**Claim:** "For a gate insulator, only the capacitance counts. A film with five times the permittivity can be five times as thick, and the gate controls the channel just as well."

The test is a model transistor with a semiconductor body of thickness $t_s = 15$ nm and permittivity $\epsilon_s = 11.5$, between two gates. The disturbance from source and drain dies away along the channel as $e^{-\pi y/\Lambda}$ in its slowest mode, so a short scale length $\Lambda$ means good gate control. Laplace's equation fixes $\Lambda$ where the black body curve meets the curve of the insulator, which has permittivity $\epsilon_i$ and thickness $t_i$.

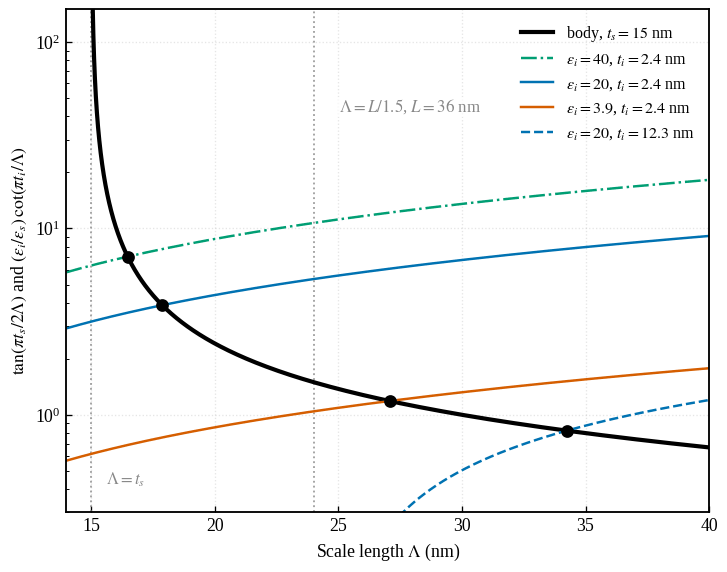

Compare the solid orange and dashed blue curves. Their ratio $\epsilon_i/t_i$ is the same, and so is their capacitance per area. If the claim held, they would meet the black curve at the same dot. Read the two values of $\Lambda$ below their dots: the thick film has lost several nanometres of control.

The cotangent shows why. For a small angle $x = \pi t_i/\Lambda$, $\cot x \approx 1/x$, and the insulator curve becomes

$$\frac{\epsilon_i}{\epsilon_s}\cot\frac{\pi t_i}{\Lambda} \approx \frac{\epsilon_i}{t_i}\,\frac{\Lambda}{\pi\epsilon_s},$$

which contains only the capacitance. At $\Lambda = 34$ nm, the 2.4 nm film has $x \approx 0.22$, and the approximation is good to 2 %. The 12.3 nm film has $x \approx 1.1$, where the cotangent is only about half of $1/x$. That is the vertical gap at the dashed curve's dot: about 0.8 there, about 1.5 on the orange curve directly above. Physically, the drain's field now has room to spread sideways through the insulator.

So the sizes, for this body, are:

- **Negligible:** thickening at fixed capacitance, while the film stays thin. Going from 2.4 to 3.1 nm lengthens $\Lambda$ by less than 0.2 nm.
- **Large:** the same trade carried on to 12.3 nm, the step you read from the dots.
- **Large, and helpful:** raising $\epsilon_i$ from 3.9 to 20 with the thickness kept at 2.4 nm. $\Lambda$ shrinks by about 9 nm.
- **Small:** doubling $\epsilon_i$ again, to 40. The dot climbs the steep part of the black curve and hardly moves left, because $\Lambda$ cannot fall below $t_s$.

The right-hand dotted line sets a limit for a channel of length $L = 36$ nm. Beyond it, the channel is shorter than $1.5\,\Lambda$ and faster-decaying modes also matter, so for the two dots there $\Lambda$ alone does not give the full influence of the drain.

Timing: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
